## Appendix: Bulk and accumulation conduction in a gallium oxide fin array

### Geometry, conventions and result

Each fin is an n-type slab of width $W$ with gated walls at $x=0$ and $x=W$. Electrons flow along $y$, from the source at $y=0$ to the drain at $y=L$. The fin has depth $Z$ in the third direction, and the array has one fin per pitch $P$ along $x$. The elementary charge $q$ is positive, and all voltages refer to the source. The flat-band voltage $V_{FB}$ is the gate voltage at which, for zero drain bias, the electron density equals the ionised donor density $N$ throughout the fin.

The gate capacitance per unit area of one wall is $C_{ox}$. For $V_G>V_{FB}$ each wall holds excess electrons, and the overdrive is $V_{ov}=V_G-V_{FB}$. The model assigns the mobility $\mu_b$ to the background density $N$ and the mobility $\mu_a$ to the excess. The specific resistance of the fins is the drain voltage divided by the current per unit array area, in the limit of small drain bias:

$$
R=\lim_{V_D\to0}\frac{PZ\,V_D}{I}
=\frac{PL}{q\mu_bNW+2\mu_aC_{ox}(V_G-V_{FB})}.
$$

Here $I$ is the magnitude of the current in one fin. Contacts and the drift region lie outside this definition. The premises are a uniform fin along $y$, equipotential ends, and excess electrons in a thin sheet at each wall.

### General derivation

With a thin sheet, the whole overdrive falls across the gate oxide. The excess charge per wall area therefore has magnitude $Q=C_{ox}V_{ov}$.

Let $\phi(x,y)$ be the local voltage that drives the electron current, that is, the electrochemical potential divided by $-q$ and set to zero at the source. To first order in $V_D$, the conductivities keep their zero-bias values and depend on $x$ alone. The model takes the conductivity tensor as diagonal in $x$ and $y$, so current conservation reads

$$
\frac{\partial}{\partial x}\left(\sigma_x\frac{\partial\phi}{\partial x}\right)
+\frac{\partial}{\partial y}\left(\sigma_y\frac{\partial\phi}{\partial y}\right)=0.
$$

No current crosses the gated walls. The function $\phi=V_Dy/L$ satisfies the equation, the wall condition and both end conditions. For positive conductivities the solution is unique. The current is thus

$$
I=\frac{ZV_D}{L}\int_0^W\sigma_y(x)\,dx
=\frac{ZV_D}{L}(B+A),
$$

$$
B=q\mu_bNW,\qquad A=2\mu_aC_{ox}V_{ov}.
$$

The background contributes $B$. Each wall contributes $\mu_aQ$, whatever the shape of its excess profile, because $\mu_a$ is constant and the profile integrates to $Q$. Division of $PZV_D$ by $I$ gives the stated resistance.

The role of small drain bias can be made explicit when sideways exchange is strong enough for $\phi$ to depend on $y$ alone. The sheet charge at local voltage $v$ is then $C_{ox}(V_{ov}-v)$. With the core density held at $N$ and $V_D<V_{ov}$,

$$
I=\frac ZL\int_0^{V_D}\left[B+2\mu_aC_{ox}(V_{ov}-v)\right]dv
=\frac ZL\left[(A+B)V_D-\mu_aC_{ox}V_D^2\right].
$$

The correction is quadratic in $V_D$, so it drops out of the limit that defines $R$.

### A model with two internal nodes

The parallel law says that the paths add even though electrons can pass between wall and core. A network can test this if it has an internal point on each path and a link between these points. The two walls are mirror images and have equal potentials, so they merge into one node. This leaves two unknowns: the wall potential $w$ and the core potential $c$, both at $y=L/2$.

All link conductances are written in units of $Z/L$. A half-length link has twice the conductance of a full-length path. The core links are therefore $2B$ on the source side and $2B$ on the drain side. For the walls, the model allows different mobilities $\mu_1$ and $\mu_2$ in the source and drain halves:

$$
A_i=2\mu_iC_{ox}V_{ov},\qquad i=1,2.
$$

The wall links are $2A_1$ and $2A_2$, and a link $X$ joins wall and core. Current conservation at the two nodes gives

$$
\begin{pmatrix}
2(A_1+A_2)+X & -X\\
-X & 4B+X
\end{pmatrix}
\begin{pmatrix}w\\c\end{pmatrix}
=V_D\begin{pmatrix}2A_2\\2B\end{pmatrix}.
$$

Write $w=V_D/2+e$ and $c=V_D/2+f$. The second row gives $f=Xe/(4B+X)$. Substitution in the first row gives

$$
e=\frac{(A_2-A_1)V_D}{2(A_1+A_2)+\dfrac{4BX}{4B+X}}.
$$

The current can be counted at either end:

$$
\frac{LI}{Z}=2A_1w+2Bc=2A_2(V_D-w)+2B(V_D-c).
$$

The average of these two expressions eliminates $f$ and yields the closed form

$$
G=\frac{LI}{ZV_D}
=B+\frac{A_1+A_2}{2}
-\frac{(A_2-A_1)^2}{2(A_1+A_2)+\dfrac{4BX}{4B+X}}.
$$

For uniform walls, $A_1=A_2=A$. Then $e=f=0$, both nodes sit at $V_D/2$, and the link $X$ carries no current. The result is $G=A+B$ for every $X$, so $R=PL/G$ is identical to the general statement. The network reproduces it without a discretisation error because the continuum potential is linear in $y$.

### Numbers for damaged walls

The model fin has $W=$ 300 nm, $L=$ 800 nm, $P=$ 600 nm and $N=$ 10¹⁶ cm$^{-3}$. The assumed mobilities are $\mu_b=$ 100 cm$^2$/(V s) in the core and $\mu_a=$ 30 cm$^2$/(V s) at the damaged walls. The gate oxide is 30 nm thick and has an assumed relative permittivity of 8. These inputs give

- $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}=$ 2.36 × 10⁻⁷ F/cm$^2$, where $\varepsilon_{ox}$ is the relative permittivity and $t_{ox}$ the thickness of the oxide;
- $B=$ 4.81 × 10⁻⁶ S.

The network column below comes from the two-node equations with an assumed exchange ratio $X/B=$ 2. The last column comes from the general formula.

| $V_{ov}$ (V) | $A$ (S) | Wall share $A/(A+B)$ | $R$, network (mΩ cm$^2$) | $R$, general (mΩ cm$^2$) |
|---:|---:|---:|---:|---:|
| 0.2 | 2.83 × 10⁻⁶ | 0.371 | 0.628 | 0.628 |
| 2 | 2.83 × 10⁻⁵ | 0.855 | 0.145 | 0.145 |
| 4 | 5.67 × 10⁻⁵ | 0.922 | 0.0781 | 0.0781 |

The two paths carry equal currents at the overdrive

$$
V_\times=\frac{q\mu_bNW}{2\mu_aC_{ox}},
$$

which is 0.339 V here. Above it the walls carry more current than the core, although their mobility is lower. The wall share also sets the sensitivity to damage:

$$
\frac{\partial\ln R}{\partial\ln\mu_a}=-\frac{A}{A+B}.
$$

At $V_{ov}=$ 2 V and an assumed drain bias of 0.1 V, the quadratic term derived above lowers the current by the fraction $\mu_aC_{ox}V_D/(A+B)=$ 0.0214.

The specific resistance $R$ in the limit of small drain bias is plotted against the overdrive, together with the values for the core alone and the walls alone; the mobilities are fixed at $\mu_b=$ 100 cm$^2$/(V s) and $\mu_a=$ 30 cm$^2$/(V s), and the geometry, doping and oxide are those of the model fin. The two single-path lines cross at $V_\times=$ 0.339 V, where $R$ is half of either value. Well below this overdrive $R$ levels off at the core value, and well above it $R$ approaches the falling line of the walls.

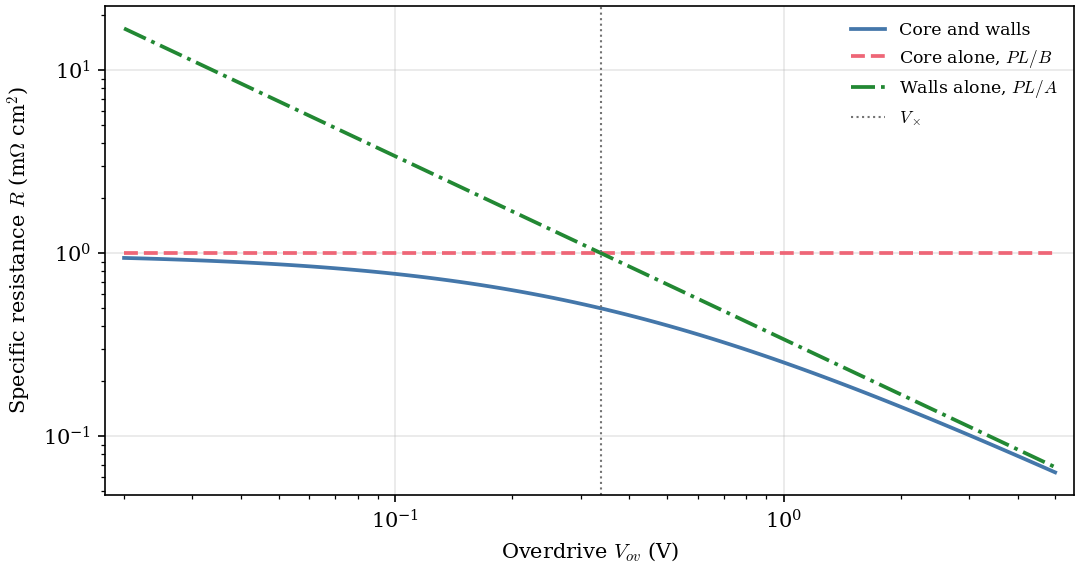

### Damage that varies along the fin

The same network shows why uniformity along $y$ is a premise. In the closed form, the subtracted term is positive whenever $A_1\ne A_2$. The arithmetic mean of the wall mobilities then gives too low a resistance. The combination $4BX/(4B+X)$ rises from zero to $4B$ as $X$ grows, so the conductance lies between two limits:

$$
G_0=B+\frac{2A_1A_2}{A_1+A_2},\qquad
G_\infty=\frac{2(A_1+B)(A_2+B)}{A_1+A_2+2B}.
$$

The first describes separate paths, each with its two halves in series. The second describes two halves in series, each with its wall and core in parallel.

Take assumed wall mobilities $\mu_1=$ 10 cm$^2$/(V s) near the source and $\mu_2=$ 50 cm$^2$/(V s) near the drain. Their mean equals the uniform value used above. At $V_{ov}=$ 2 V the model gives:

| Case | $R$ (mΩ cm$^2$) |
|:---|---:|
| Uniform walls with the mean mobility | 0.145 |
| Uneven walls, $X\to\infty$ | 0.215 |
| Uneven walls, $X/B=$ 2 | 0.226 |
| Uneven walls, $X=0$ | 0.234 |

For the finite exchange ratio, the node potentials are $w/V_D=$ 0.815 and $c/V_D=$ 0.605. The wall node is the higher one, so conventional current flows there from wall to core and bypasses part of the damaged source half.

If the uniform formula is used to extract a wall mobility from the resistance of this uneven fin, it returns

$$
\mu_{eff}=\frac{G-B}{2C_{ox}V_{ov}}.
$$

This is 16.7 cm$^2$/(V s) for $X=0$, the harmonic mean of $\mu_1$ and $\mu_2$, and 18.6 cm$^2$/(V s) for $X\to\infty$. An extracted $\mu_a$ is therefore a path-weighted quantity when the damage varies along the current.

### Finite depth of the accumulated charge

The thin-sheet premise can be relaxed through electrostatics. Let the excess electrons at one wall have mean depth $d$, and let the excess vanish at the fin's midplane. By Gauss's law, the field at depth $x$ is set by the excess charge between $x$ and the midplane. Integration of this field over depth gives a voltage drop $Qd/(\varepsilon_s\varepsilon_0)$ inside the semiconductor, where $\varepsilon_s$ is its relative permittivity normal to the wall. The voltage balance becomes

$$
V_G-V_{FB}=Q\left(\frac1{C_{ox}}+\frac{d}{\varepsilon_s\varepsilon_0}\right),
$$

so $C_{ox}$ in the resistance formula is replaced by

$$
C_{acc}=\left(\frac1{C_{ox}}+\frac{d}{\varepsilon_s\varepsilon_0}\right)^{-1}.
$$

The original formula is the limit $d\to0$. For walls normal to $a^*$, the compiled static value for Ga$_2$O$_3$ of space group 12 is $\varepsilon_s=$ 10.2 at room temperature (Gopalan 2020). With an assumed mean depth of 3 nm, $C_{acc}/C_{ox}=$ 0.927. For uniform walls at $V_{ov}=$ 2 V, the resistance rises from 0.145 to 0.154 mΩ cm$^2$. The two conduction paths still add; the finite depth changes the charge in one of them.